# Hot-electron damage per hard turn-on

**Damage law.** Let $i$ be the channel current and $v$ the drain–source voltage. Assume that a dimensionless damage accumulates at the rate $k\,i\,e^{\gamma v}$, with positive constants $k$ and $\gamma$, and does not anneal. A hard turn-on starts at $i=0$, $v=V$ and ends when $v$ reaches zero. Its damage is

$$D=k\int i\,e^{\gamma v}\,dt. \tag{1}$$

## One-capacitor model

Model an integrated GaN half bridge as follows.

- The load feeds a constant current $I_L$ into the switch node, the drain of the low-side transistor. The source is grounded.
- The high side is an ideal diode from this node to the supply $V$, with current $i_d\ge0$.
- Above the threshold $V_T$, and for $v>0$, the channel carries $i=g(v_g-V_T)$, with gate voltage $v_g$ and constant transconductance $g$.
- A constant driver current $I_g$ charges a gate–drain capacitor $C$. There is no other capacitance and no gate leakage.

Kirchhoff's current law at gate and drain gives

$$C\,\frac{d(v_g-v)}{dt}=I_g,\qquad i+i_d=I_L+I_g\equiv I.$$

At $t=0$, $v_g=V_T$.

**Current rise.** The conducting diode holds $v=V$, so $v_g=V_T+I_gt/C$ and $i=gI_gt/C$. The diode blocks when $i=I$, at $t_1=CI/(gI_g)$. Equation (1) gives

$$D_1=\frac{kCI^2e^{\gamma V}}{2gI_g}.$$

**Voltage fall.** Now $i=I$ fixes $v_g$, so $v=V-I_g(t-t_1)/C$. This stage lasts $t_2=CV/I_g$. Changing the variable from $t$ to $v$,

$$D_2=\frac{kCI}{I_g}\int_0^V e^{\gamma v}\,dv=\frac{kCI\,(e^{\gamma V}-1)}{\gamma I_g}.$$

Both terms are proportional to $C$, so their ratio is independent of it:

$$\frac{D_1}{D_2}=\frac{\gamma I}{2g\,(1-e^{-\gamma V})}.$$

The first $\Delta V$ of the fall produces the fraction $(1-e^{-\gamma\Delta V})/(1-e^{-\gamma V})$ of $D_2$. This equals one half at

$$\Delta V=\frac1\gamma\ln\frac{2}{1+e^{-\gamma V}}.$$

## Numbers

Take $V$ = 100 V, $I_L$ = 5 A and a switching frequency $f$ = 1 MHz. Assume $g$ = 2 A/V, $C$ = 10 pF, $I_g$ = 0.1 A, $\gamma$ = 0.1 V⁻¹ and $k$ = 10⁻¹⁰ (A s)⁻¹. The results belong to this model.

| Stage | Duration (ns) | Damage |
|---|---|---|
| Current rise | 0.255 | 1.43 × 10⁻¹⁵ |
| Voltage fall | 10 | 1.12 × 10⁻¹⁴ |
| Total | 10.3 | 1.27 × 10⁻¹⁴ |

The current rise takes 2.5 % of the time but causes 11 % of the damage. Half of $D_2$ arises in the first 6.93 V of the fall.

Compared with the share of time elapsed, the share of damage accumulated runs far ahead, as the plot shows for one turn-on with the values above. The damage grows quadratically during the current rise and then levels off as the falling voltage reduces $e^{\gamma v}$. By $t$ = 0.95 ns, when half of $D_2$ has arisen, 56 % of the total damage has been done in 9.2 % of the turn-on time.

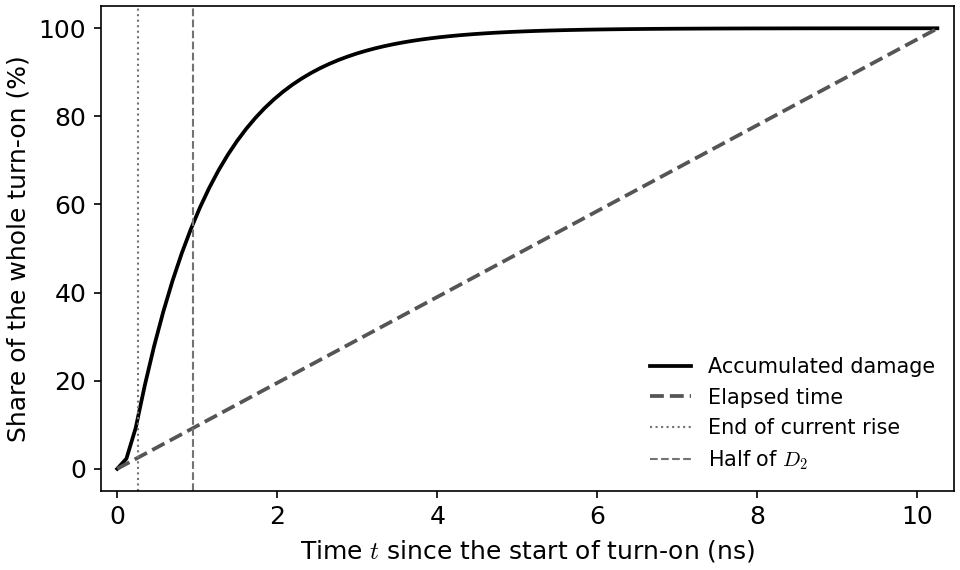

Count turn-on damage alone and define failure as an accumulated damage of 1. The lifetime is then $1/(fD)$ = 7.9 × 10⁷ s.

## General statement

Take any linear current rise $i=s_it$ to $I$ at full voltage, followed by a linear voltage fall of slope magnitude $s_v$ at constant $I$. Equation (1) becomes

$$D=ke^{\gamma V}\int_0^{I/s_i}s_it\,dt+kI\int_0^{V/s_v}e^{\gamma(V-s_vt)}\,dt,$$

$$\boxed{D=k\left[\frac{I^2e^{\gamma V}}{2s_i}+\frac{I\,(e^{\gamma V}-1)}{\gamma s_v}\right]}\tag{2}$$

The model has $s_i=gI_g/C$ = 20 A/ns and $s_v=I_g/C$ = 10 V/ns. With these slopes, (2) reproduces $D_1+D_2$ term by term and gives $D$ = 1.27 × 10⁻¹⁴. Conversely, the choice $g=s_i/s_v$, $C=I_g/s_v$ realises any pair of positive slopes.

In (2), $I$ is the channel current, which includes the capacitor current. Inserting $I_L$ instead, at the same slopes, underestimates the model's damage by 2.2 %.